# Radially uniform thinning of a spinning wafer in a transport-limited acid etch

A wafer that spins in an acid bath draws liquid toward its face and throws it outward. We treat the wafer as an infinite plane in steady, laminar, bubble-free flow, with the etch limited by the supply of hydrofluoric acid (HF). Under the premises listed below, this model loses silicon at the same rate at every radius. We derive the rate in three stages: the flow, the HF flux that the flow sustains, and the silicon that this flux dissolves.

## Premises and conventions

We use cylindrical coordinates $(r,\varphi,z)$ in the laboratory frame. The etched face lies at $z=0$ and the liquid fills $z>0$. The radial, azimuthal and axial velocities are $u$, $v$ and $w$. The local HF concentration is $C$, in moles per volume. One face is etched and the other is protected, so the speed $V$ at which the face recedes is also the thinning rate.

1. **Geometry.** The wafer is flat and immersed, and it turns at a constant angular speed $\omega$, in radians per second. Its radius $R$ is large compared with the viscous length defined below. It is treated as an infinite plane in an unbounded liquid that has no radial or azimuthal motion far from the face.
2. **Liquid.** The acid is a bubble-free, isothermal Newtonian liquid of constant density $\rho$ and constant kinematic viscosity $\nu$.
3. **Flow.** The flow is steady, laminar and axisymmetric, and it does not slip at the face.
4. **Transport.** HF moves as a single dilute species, by convection and by Fick diffusion with a constant coefficient $D$. It does not react within the liquid. Its concentration field is steady, and its bulk concentration is held at $c$.
5. **Reaction.** The oxidant is in excess. Each silicon atom leaves as $\mathrm{H_2SiF_6}$ and consumes six HF molecules. The reaction is fast enough to hold $C=0$ at the face, which is what we mean by transport-limited.
6. **Slow recession.** In the flow and transport problems the face is fixed, with no liquid flow through it. Its recession is calculated afterwards from the HF flux.

## Step 1: Reduce the flow to one coordinate

Under premises 2 and 3, continuity and the Navier–Stokes equations read

$$\frac1r\,\partial_r(ru)+\partial_z w=0,$$

$$u\,\partial_r u+w\,\partial_z u-\frac{v^2}{r}=-\frac{\partial_r p}{\rho}+\nu\left(\nabla^2u-\frac{u}{r^2}\right),$$

$$u\,\partial_r v+w\,\partial_z v+\frac{uv}{r}=\nu\left(\nabla^2v-\frac{v}{r^2}\right),$$

$$u\,\partial_r w+w\,\partial_z w=-\frac{\partial_z p}{\rho}+\nu\nabla^2w. \tag{1}$$

Here $\nabla^2=\partial_r^2+r^{-1}\partial_r+\partial_z^2$, and $p$ is the pressure less its hydrostatic part. At the face, $u=w=0$ and $v=\omega r$.

An infinite plane has no length of its own, so we measure height in the viscous length formed from $\nu$ and $\omega$:

$$\ell=\sqrt{\nu/\omega},\qquad \zeta=z/\ell .$$

The speed of the face is proportional to $r$, so we seek a solution in which both in-plane velocities share that factor. This is the von Kármán form:

$$u=r\omega F(\zeta),\quad v=r\omega G(\zeta),\quad w=\sqrt{\nu\omega}\,H(\zeta),\quad p=\rho\nu\omega P(\zeta). \tag{2}$$

Because $u$ is linear in $r$, the terms $\partial_r^2u+r^{-1}\partial_ru-u/r^2$ add to zero, and the same holds for $v$. The radial pressure gradient is zero as well. Every remaining term of the radial and azimuthal equations carries the factor $r\omega^2$, and each term of the continuity equation carries $\omega$. Dividing these factors out, and writing a prime for $d/d\zeta$, gives

$$H'=-2F,\qquad F''=F^2-G^2+HF',\qquad G''=2FG+HG', \tag{3}$$

with the boundary conditions

$$F(0)=H(0)=0,\qquad G(0)=1,\qquad F(\infty)=G(\infty)=0. \tag{4}$$

The axial equation becomes $P'=H''-HH'$, which fixes the pressure once $H$ is known. The radius has dropped out of every equation, so the form (2) is consistent. In particular, **the axial velocity that brings fresh acid to the wafer does not depend on $r$.**

## Step 2: Find the flow next to the face

Equations (3) and (4) contain no parameter, so the wall slope $a=F'(0)$ is a pure number that serves for every acid and every speed.

To compute it, let $H$ tend to $-\gamma$ far from the face, with $\gamma>0$ for inflow. There $F$ and $G$ are small, and (3) reduces to $F''=-\gamma F'$ and $G''=-\gamma G'$. Both functions therefore decay as $e^{-\gamma\zeta}$, and the quadratic terms generate higher powers of this exponential. We write

$$F=\gamma^2\sum_{n\ge1}A_ne^{-n\gamma\zeta},\qquad G=\gamma^2\sum_{n\ge1}B_ne^{-n\gamma\zeta},$$

$$H=-\gamma+2\gamma\sum_{n\ge1}\frac{A_n}{n}e^{-n\gamma\zeta}, \tag{5}$$

which satisfies $H'=-2F$ term by term. Equating like powers in the other two equations of (3) gives, for $n\ge2$,

$$n(n-1)A_n=\sum_{k=1}^{n-1}\left[\left(3-\frac{2n}{k}\right)A_kA_{n-k}-B_kB_{n-k}\right],$$

$$n(n-1)B_n=\sum_{k=1}^{n-1}\left(4-\frac{2n}{k}\right)A_kB_{n-k}.$$

All coefficients thus follow from $A_1$ and $B_1$. These two and $\gamma$ are fixed by the three wall conditions in (4):

$$\sum_n A_n=0,\qquad 2\sum_n\frac{A_n}{n}=1,\qquad \gamma^2\sum_n B_n=1 .$$

We keep twelve terms. To damp the alternation of the partial sums, we combine the last six by five rounds of averaging neighbors, with weight 2/5 on the earlier sum and 3/5 on the later one. Solving the wall conditions numerically, with a secant step from the trial ratios $B_1/A_1$ = 1.29 and 1.3, then gives $A_1$ = 1.182, $B_1$ = 1.537 and $\gamma$ = 0.8845. The wall slope is $a=-\gamma^3\sum_n nA_n$ = 0.5102.

As a check, we integrate the second equation of (3) over all $\zeta$. Integration by parts with $H'=-2F$ turns $\int HF'\,d\zeta$ into $2\int F^2\,d\zeta$, so that $a=\int_0^\infty(G^2-3F^2)\,d\zeta$. The computed profiles give 0.5102 for this integral.

The computed $F$ is positive above the face, so the liquid moves outward and $H$ falls steadily from zero to $-\gamma$. At the face, (3) and (4) give $F''(0)=-1$. The Taylor expansion of $F$ and its integral $H$ are therefore

$$F=a\zeta-\tfrac12\zeta^2+O(\zeta^3),\qquad H=-a\zeta^2+\tfrac13\zeta^3+O(\zeta^4). \tag{6}$$

## Step 3: Solve for the HF concentration

By premise 4, the concentration obeys the steady convection–diffusion equation

$$u\,\partial_rC+w\,\partial_zC=D\nabla^2C, \tag{7}$$

with $C=0$ at the face and $C\to c$ far from it. Neither boundary value depends on $r$, and neither does $w$. We therefore set $C=c\,\theta(\zeta)$. The term containing $u$, the one coefficient that grows with radius, then vanishes because $\partial_rC=0$.

What remains is $c\,\omega H\theta'=c\,(D\omega/\nu)\,\theta''$, or

$$\theta''=\mathrm{Sc}\,H\theta',\qquad \theta(0)=0,\qquad \theta(\infty)=1, \tag{8}$$

where $\mathrm{Sc}=\nu/D$ is the Schmidt number. This is a first-order linear equation for $\theta'$. Its solution is $\theta'=\theta'(0)\,e^{\mathrm{Sc}\,\Phi}$, where, from (5),

$$\Phi(\zeta)=\int_0^\zeta H(s)\,ds=-\gamma\zeta+2\sum_{n\ge1}\frac{A_n}{n^2}\left(1-e^{-n\gamma\zeta}\right).$$

A second integration and the two boundary values give

$$\theta(\zeta)=\frac1J\int_0^\zeta e^{\mathrm{Sc}\,\Phi(s)}\,ds,\qquad J=\int_0^\infty e^{\mathrm{Sc}\,\Phi(s)}\,ds. \tag{9}$$

The integral $J$ converges because $\Phi$ falls as $-\gamma\zeta$ at large $\zeta$. It is a function of the single variable $\mathrm{Sc}$.

At the face $w=0$, so HF arrives there by diffusion. We count the flux $j$ as positive toward the wafer. With $\theta'(0)=1/J$, Fick's law gives

$$j=D\,\partial_zC\big|_{z=0}=\frac{Dc}{\delta},\qquad \delta=\ell J. \tag{10}$$

The diffusion-layer thickness $\delta$ is the height at which the tangent to the concentration profile at the face reaches the bulk value. Both $\delta$ and $j$ are independent of radius, at any Schmidt number.

A mass balance shows why the acid is no more depleted at large radius than at the center. Integrate (8) over all $\zeta$, integrate the right side by parts, and use $H'=-2F$. This gives $\theta'(0)=2\,\mathrm{Sc}\int_0^\infty F(1-\theta)\,d\zeta$, which in dimensional form is

$$\pi r^2j=2\pi r\int_0^\infty u\,(c-C)\,dz. \tag{11}$$

The left side is the HF consumed inside radius $r$. The right side is the HF deficit carried out through the cylinder of that radius. The circumference and the outward velocity each grow as $r$, so the outflow keeps pace with the consumption while the depletion profile stays the same.

## Step 4: Evaluate the flux at large Schmidt number

Since $H$ is negative above the face, $\Phi$ has its maximum at $\zeta=0$. For $\mathrm{Sc}\gg1$, Laplace's method therefore lets us evaluate $J$ from the behavior of $\Phi$ near the face. Integrating (6) gives

$$\Phi=-\frac{a\zeta^3}{3}+\frac{\zeta^4}{12}+O(\zeta^5).$$

We rescale the height so that the leading term of the exponent has a unit coefficient:

$$\zeta=\varepsilon x,\qquad \varepsilon=\left(\frac{3}{a\,\mathrm{Sc}}\right)^{1/3},\qquad \mathrm{Sc}\,\Phi=-x^3+\frac{\varepsilon x^4}{4a}+O(\varepsilon^2).$$

Expanding the exponential to first order in $\varepsilon$ leaves two integrals. The substitution $t=x^3$ turns each into a gamma function:

$$\int_0^\infty e^{-x^3}dx=\Gamma(4/3),\qquad \int_0^\infty x^4e^{-x^3}dx=\tfrac13\Gamma(5/3).$$

Hence

$$J=\varepsilon\,\Gamma(4/3)\left[1+b\,\mathrm{Sc}^{-1/3}+O(\mathrm{Sc}^{-2/3})\right],\qquad b=\left(\frac3a\right)^{1/3}\frac{\Gamma(5/3)}{12a\,\Gamma(4/3)}, \tag{12}$$

with $b$ = 0.298. As $\mathrm{Sc}\to\infty$ the bracket tends to one. Inserting this limit in (10), with $\ell=\sqrt{\nu/\omega}$ and $\mathrm{Sc}=\nu/D$, gives the Levich thickness and flux:

$$\delta=\frac1K\,D^{1/3}\nu^{1/6}\omega^{-1/2},\qquad j=K\,c\,D^{2/3}\nu^{-1/6}\omega^{1/2},\qquad K=\frac{(a/3)^{1/3}}{\Gamma(4/3)}. \tag{13}$$

The wall slope from Step 2 gives $K$ = 0.620.

## Step 5: Convert the flux into a thinning rate

In a time $dt$, an area $S$ of the face receives $jS\,dt$ moles of HF. By premise 5 these dissolve $jS\,dt/6$ moles of silicon. With $V_m$ the molar volume of solid silicon, the volume removed is $V_m\,jS\,dt/6$. The same volume equals $SV\,dt$, so

$$V=\frac{V_m\,j}{6}=\frac{V_m\,c\,D}{6J}\sqrt{\frac{\omega}{\nu}}. \tag{14}$$

For large Schmidt number we insert the flux (13) and obtain the result

$$\boxed{V=\frac K6\,V_m\,c\,D^{2/3}\,\nu^{-1/6}\,\omega^{1/2}} \tag{15}$$

The product $V_mc$ is dimensionless and $D^{2/3}\nu^{-1/6}\omega^{1/2}$ is a velocity, as required. Equation (14) holds under premises 1 to 6, and equation (15) needs $\mathrm{Sc}\gg1$ in addition. Combining (10) and (14) gives $V\delta/D=V_mc/6$. The slow recession of premise 6, meaning a face that moves slowly compared with the transport velocity $D/\delta$, thus corresponds to $V_mc/6\ll1$.

Three consequences follow for wafer processing.

- **Geometry.** Neither $r$ nor $R$ appears in the rate. Every point of the face loses the same thickness, so within these premises the etch adds no thickness variation.
- **Speed.** Because $J$ does not depend on $\omega$, the rate scales as $\omega^{1/2}$ at any Schmidt number. Doubling it takes four times the rotation speed.
- **Process control.** The logarithmic differential of (15) gives the response to small drifts, among which the HF concentration carries the largest weight:

$$\frac{dV}{V}=\frac{dc}{c}+\frac23\frac{dD}{D}-\frac16\frac{d\nu}{\nu}+\frac12\frac{d\omega}{\omega}.$$

## Numerical illustration

A silicon wafer of diameter 300 mm turns at 5 rpm under premises 1 to 6. We describe the acid by the assumed values $c$ = 2000 mol/m³, $D$ = 10⁻⁹ m²/s and $\nu$ = 2 × 10⁻⁶ m²/s, and the solid by an assumed molar volume $V_m$ = 12 cm³/mol. These are round parameters of a model system, and the results are the model's.

| Quantity | Formula | Value |
|---|---|---|
| Angular speed | $\omega$ | 0.524 rad/s |
| Rim speed | $\omega R$ | 78.5 mm/s |
| Viscous length | $\ell=\sqrt{\nu/\omega}$ | 1.95 mm |
| Wafer radius in viscous lengths | $R/\ell$ | 76.7 |
| Schmidt number | $\nu/D$ | 2000 |
| Recession parameter | $V_mc/6$ | 0.0040 |
| Diffusion-layer thickness | $\delta$ from (13) | 250 µm |
| HF flux | $j$ from (13) | 0.00800 mol/(m² s) |

The table shows that the scale conditions $R\gg\ell$, $\mathrm{Sc}\gg1$ and $V_mc/6\ll1$ are met. Equation (15) gives $V$ = 16.0 nm/s, or **0.960 µm/min**.

Dividing this rate by the first-order bracket of (12) gives 0.938 µm/min. Evaluating $J$ numerically from (9) and inserting it in (14) gives 0.937 µm/min, which is 2.4 % below the large-Schmidt-number value.

Step 4 took the limit of large Schmidt number, and the plot shows its accuracy by dividing the full rate (14) and the first-order rate by the limit (15), which leaves ratios that depend on $\mathrm{Sc}$ alone. Both curves rise toward one as $\mathrm{Sc}$ grows, so (15) overestimates the rate, by a fraction that falls only as $\mathrm{Sc}^{-1/3}$. At the marked value for the model acid, $\mathrm{Sc}$ = 2000, the first-order term accounts for nearly all of the difference.

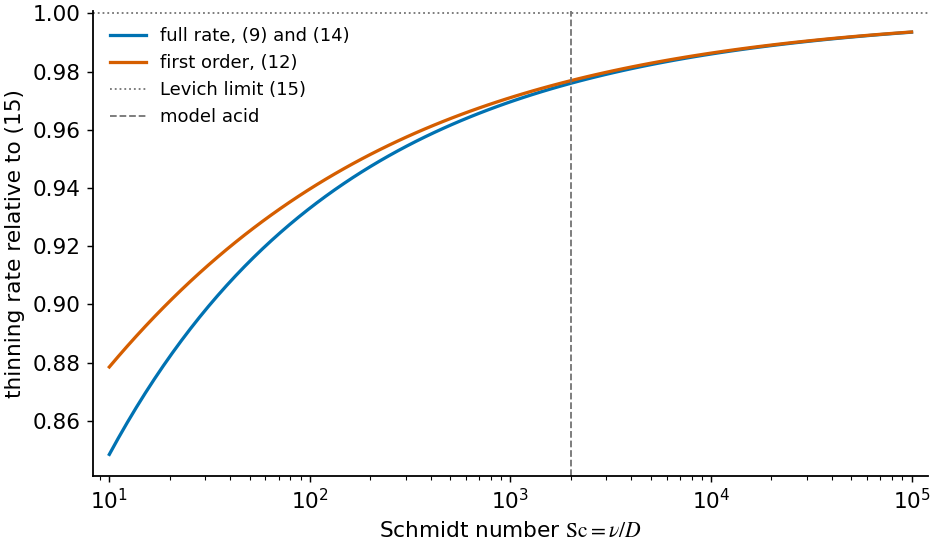

At the steady rate (15), removing a damaged layer 20 µm deep takes 20.8 min and consumes 0.707 mol of HF over the face. In this model the time is the same at the center of the wafer and at every other radius.